Dear colleague,

The sheath that keeps O⁻ off a floating wall in your oxygen afterglow survives as long as electrons can supply the negative wall current. For cold negative ions it collapses when the ratio of positive-ion density to electron density at the sheath edge reaches $\bar v_e/(4u_+)$. Here $\bar v_e$ is the mean electron speed and $u_+$ is the speed at which O₂⁺ crosses the edge. I derive this threshold first, and then the shift that a finite O⁻ temperature causes.

## Premises and conventions

Temperatures $T_e$ and $T_-$ are in energy units, so Boltzmann's constant does not appear. The elementary charge is $e>0$, the electron mass is $m$, and the O₂⁺ and O⁻ masses are $M_+$ and $M_-$. Velocities $v$ count positive toward the wall. The drop is

$$\phi = V_{\rm edge}-V_{\rm wall},$$

so $\phi>0$ repels electrons and O⁻ from the wall. All densities refer to the sheath edge.

1. The edge is quasineutral and contains electrons, O₂⁺ and O⁻. With $\alpha=n_-/n_e$,
$$n_+=n_e+n_-,\qquad \frac{n_+}{n_e}=1+\alpha. \tag{1}$$

2. The electrons and the O⁻ ions that approach the wall have Maxwellian velocity distributions without drift. The densities $n_e$ and $n_-$ count both halves of these Maxwellians, and the returning particles that the wall has absorbed are not subtracted.

3. The potential is monotonic between edge and wall, and no collisions or reactions occur there. The wall absorbs every arriving charged particle and emits none.

4. O₂⁺ crosses the edge with mean velocity $u_+$, where $0<u_+<\bar v_e/4$, and all of it reaches the wall. The speed $u_+$ is an input to the wall balance and belongs to the same place and instant as the densities.

5. The wall floats, and its potential varies slowly enough for charging and displacement currents to be left out. The positive and negative particle fluxes to the wall are therefore equal at each instant.

## The electron flux through the drop

The electron distribution along the wall normal is

$$f_e(v)=n_e\sqrt{\frac{m}{2\pi T_e}}\;e^{-mv^2/2T_e}.$$

For $\phi\ge 0$, energy conservation lets an electron reach the wall if its velocity exceeds $v_0=\sqrt{2e\phi/m}$. The flux is

$$\Gamma_e=\int_{v_0}^{\infty}v f_e(v)\,dv .$$

Put $\varepsilon=mv^2/2$, so that $v\,dv=d\varepsilon/m$ and the lower limit becomes $e\phi$:

$$\Gamma_e=\frac{n_e}{m}\sqrt{\frac{m}{2\pi T_e}}\int_{e\phi}^{\infty}e^{-\varepsilon/T_e}\,d\varepsilon
= n_e\sqrt{\frac{T_e}{2\pi m}}\;e^{-e\phi/T_e}.$$

The mean speed of a three-dimensional Maxwellian is $\bar v_e=\sqrt{8T_e/\pi m}$, and one quarter of it equals $\sqrt{T_e/2\pi m}$. Hence

$$\Gamma_e=\tfrac14 n_e\bar v_e\,e^{-e\phi/T_e}\qquad(\phi\ge0). \tag{2}$$

## The drop while electrons carry the negative current

If the O⁻ flux is left out, premise 5 reads

$$n_+u_+=\tfrac14 n_e\bar v_e\,e^{-e\phi_e/T_e}.$$

The subscript on $\phi_e$ marks the electron-only balance. Taking the logarithm gives

$$e\phi_e=T_e\ln\frac{n_e\bar v_e}{4n_+u_+}. \tag{3}$$

At fixed $T_e$ and $u_+$, the drop falls as $n_+/n_e$ rises, because a larger fraction of the electrons moving toward the wall must then reach it to balance the O₂⁺ flux. The drop vanishes when the argument of the logarithm is one:

$$\boxed{\;\left.\frac{n_+}{n_e}\right|_c=\frac{\bar v_e}{4u_+},\qquad \alpha_c=\frac{\bar v_e}{4u_+}-1\;} \tag{4}$$

Equation (3) can then be written as

$$e\phi_e=T_e\ln\frac{1+\alpha_c}{1+\alpha}. \tag{5}$$

This derivation left out the O⁻ flux. A vanishing barrier cannot hold back ions of finite temperature, so the next step is to find the condition under which the omission is justified up to the threshold.

## Restoring the negative ions

The integral that led to (2) applies to O⁻ as well, with $M_-$, $T_-$ and $\bar v_-=\sqrt{8T_-/\pi M_-}$. Abbreviate the two quarter speeds as

$$c_e=\tfrac14\bar v_e,\qquad c_-=\tfrac14\bar v_- .$$

Dividing the full flux balance by $n_e$ gives

$$(1+\alpha)u_+=c_e\,e^{-e\phi/T_e}+\alpha c_-\,e^{-e\phi/T_-}\qquad(\phi\ge0). \tag{6}$$

The right side decreases strictly and continuously from $c_e+\alpha c_-$ at $\phi=0$ toward zero. A non-negative drop therefore exists, and is unique, precisely when $(1+\alpha)u_+\le c_e+\alpha c_-$.

Let $f$ be the fraction of the negative wall current that O⁻ carries:

$$f=\frac{\alpha c_-}{(1+\alpha)u_+}\,e^{-e\phi/T_-}. \tag{7}$$

The electrons carry the remainder, so (6) becomes $c_e e^{-e\phi/T_e}=(1-f)(1+\alpha)u_+$. Its logarithm is

$$e\phi=e\phi_e-T_e\ln(1-f). \tag{8}$$

Since $0\le f<1$, the last term is non-negative and $\phi\ge\phi_e$. The O⁻ current thus makes the drop larger than the electron-only formula says. A larger drop lowers the exponential in (7), so replacing $\phi$ by $\phi_e$ there gives an upper bound. With (5), for $\alpha\le\alpha_c$,

$$f\le\frac{\alpha}{1+\alpha}\,\frac{c_-}{u_+}\left(\frac{1+\alpha}{1+\alpha_c}\right)^{T_e/T_-}. \tag{9}$$

This inequality tells you when equation (3) may be used: evaluate its right side for your edge conditions, and if the result is small compared with one, electrons carry nearly all the negative current.

## Why the threshold is a collapse for cold O⁻

Let $T_-\to0$ at fixed $T_e$, $u_+$ and $\alpha$.

**Below the threshold**, $\alpha<\alpha_c$, the bracket in (9) is smaller than one and its exponent grows without limit. Hence $f\to0$, and (8) gives $\phi\to\phi_e>0$. The O⁻ ions are confined, and equation (3) becomes the solution of the full balance.

**Above the threshold**, $\alpha>\alpha_c$, we have $(1+\alpha)u_+>c_e$, while $\alpha c_-\to0$. For sufficiently cold O⁻ the existence condition below (6) then fails, and no confining drop can balance the currents.

The threshold (4) therefore separates confinement from escape in the cold-ion limit. Beyond it, the electron flux cannot exceed $n_ec_e$, because a wall that attracts electrons collects every electron moving toward it and no more. If all O₂⁺ still arrives, current balance requires an O⁻ flux

$$\Gamma_-=n_+u_+-n_ec_e=n_+u_+\left(1-\frac{1+\alpha_c}{1+\alpha}\right). \tag{10}$$

Cold ions without drift cannot supply this flux, so the O⁻ ions must acquire a drift toward the wall. Premise 2 is then replaced by a moving O⁻ population. The required flux starts from zero at $\alpha_c$ and grows with $\alpha$.

## How the afterglow reaches the threshold

Take spatially flat densities in a chamber of volume $V$ and wall area $A$, and leave out volume reactions. While cold O⁻ is confined, $n_-$ is constant. Electrons and O₂⁺ leave in equal numbers, so

$$\frac{dn_e}{dt}=\frac{dn_+}{dt}=-\frac{A}{V}\,n_+u_+ .$$

The electron density falls while $n_-$ stays fixed, and $\alpha=n_-/n_e$ rises. Suppose also that $n_->0$, that $u_+$ stays above some positive value $u_{\min}$, and that $T_e$ does not rise. Then $n_e$ falls at least at the rate $(A/V)n_-u_{\min}$, whereas $\alpha_c$ stays bounded. The rising $\alpha$ must therefore meet $\alpha_c$ within a finite time.

## The shift for warm O⁻

At finite $T_-$, the drop reaches zero at the electronegativity $\alpha_w$ for which (6) holds with both exponentials equal to one:

$$(1+\alpha_w)u_+=c_e+\alpha_w c_- .$$

Collecting the terms in $\alpha_w$ gives $\alpha_w(u_+-c_-)=c_e-u_+$. Since $c_e-u_+=u_+\alpha_c$,

$$\alpha_w=\frac{\alpha_c}{1-c_-/u_+}\qquad(u_+>c_-). \tag{11}$$

The complete disappearance of the drop is thus delayed to a larger electronegativity, although O⁻ already reaches the wall before that point. The escape is gradual: $f$ is positive at every finite $\alpha>0$, and at $\alpha_w$ it equals $\alpha_wc_-/[(1+\alpha_w)u_+]$.

If $u_+\le c_-$, then $(1+\alpha)u_+<c_e+\alpha c_-$ for every $\alpha\ge0$, because $u_+<c_e$. The drop then stays positive at every electronegativity, and the O⁻ ions, which approach the wall fast enough, take over the negative current through a remaining barrier.

## What to measure

Three consequences of (4) bear on your measurements.

**Temperature and ion speed.** For small changes in $T_e$ and $u_+$,

$$\frac{d(1+\alpha_c)}{1+\alpha_c}=\frac12\frac{dT_e}{T_e}-\frac{du_+}{u_+}.$$

A relative error in the ion speed therefore enters with twice the weight of the same relative error in electron temperature. At fixed $u_+$, electron cooling lowers the threshold.

**Scaled ion speed.** If you express the ion speed as $u_+=s\sqrt{T_e/M_+}$, with a dimensionless $s$, then

$$1+\alpha_c=\frac1s\sqrt{\frac{M_+}{2\pi m}}. \tag{12}$$

At fixed $s$ the electron temperature cancels. The effect of cooling on the threshold thus depends on how $u_+$ follows $T_e$, and the ion speed has to be determined along with the temperature.

**The meaning of $n_e$.** Premise 2 counts a full Maxwellian. Suppose instead that a diagnostic counts the electrons present when the wall has removed those fast enough to reach it. The returning electrons then have speeds up to $v_0$, and the density is

$$n_e'=\int_{-v_0}^{\infty}f_e(v)\,dv=\frac{n_e}{2}\left[1+\operatorname{erf}\sqrt{\frac{e\phi}{T_e}}\,\right].$$

At $\phi=0$ this gives $n_e'=n_e/2$. The same flux balance, expressed with the density present, reads $n_+/n_e'=\bar v_e/(2u_+)$. Please state which density you use when you compare a measured ratio with (4).

## Numerical illustration: O₂⁺ and O⁻ in an afterglow

Consider a model afterglow with an assumed electron temperature of 0.1 eV, an assumed O⁻ temperature of 0.03 eV and an assumed O₂⁺ edge speed of 400 m/s. The assumed positive-ion density at the edge is 10¹⁰ cm⁻³. The ion masses are 32 amu for O₂⁺ and 16 amu for O⁻. The results below belong to this model.

The mean electron speed is 212 km/s. Equation (4) gives

- a density ratio at the threshold $n_+/n_e=$ 132,
- a threshold electronegativity $\alpha_c=$ 131,
- an electron density at the threshold of 7.56 × 10⁷ cm⁻³.

The scaled ion speed is $s=$ 0.728, and (12) returns the same density ratio.

For the warm O⁻ ions, the quarter speed is $c_-=$ 170 m/s. It lies below $u_+$, so the drop does reach zero, and (11) puts this point at $\alpha_w=$ 228. The table compares the electron-only drop (3) with the solution of the full balance (6) and lists the O⁻ share (7) of the negative wall current.

| $\alpha$ | $\phi_e$ (mV) | $\phi$ (mV) | O⁻ share $f$ (%) |
|---:|---:|---:|---:|
| 20 | 184 | 184 | 0.087 |
| 60 | 77.4 | 80.3 | 2.9 |
| 100 | 27.0 | 39.1 | 11 |
| 131 ($\alpha_c$) | 0 | 22.3 | 20 |
| 228 ($\alpha_w$) | – | 0 | 42 |

The dash marks an electronegativity at which the electron-only balance has no non-negative drop. At $\alpha_c$ the full balance retains a barrier of 0.744 $T_-/e$, and O⁻ carries 20 % of the negative current. In this model, $\alpha_c=$ 131 is therefore the electronegativity at which electrons alone could just balance the O₂⁺ current without a barrier, while the warm O⁻ ions postpone the zero of the actual drop to $\alpha_w=$ 228.

How far does the O⁻ temperature shift the electronegativity at which the drop vanishes? The plot shows the $\alpha$ that belongs to each drop $\phi$ in the electron-only balance (3) and in the full balance (6), with $T_e=$ 0.1 eV and $u_+=$ 400 m/s held fixed. The curves nearly coincide at large drops and separate toward $\phi=0$, where the electron-only curve ends at $\alpha_c$, the one for $T_-=$ 0.03 eV ends at $\alpha_w=$ 228, and the one for the colder ions at 0.01 eV ends in between.

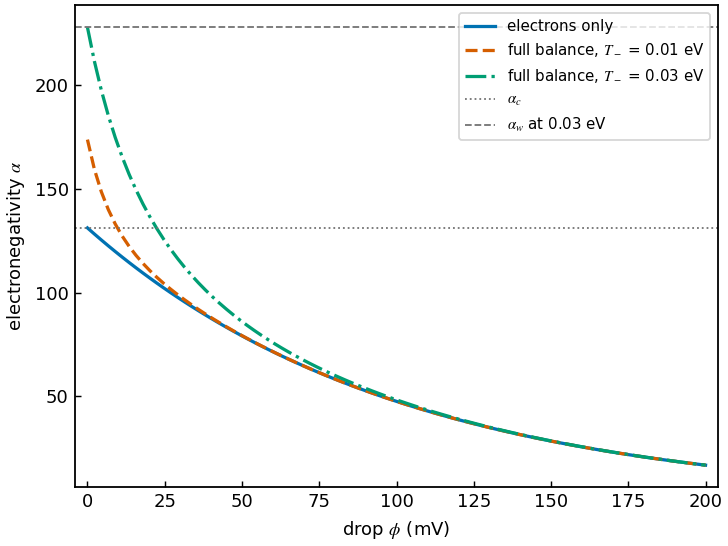

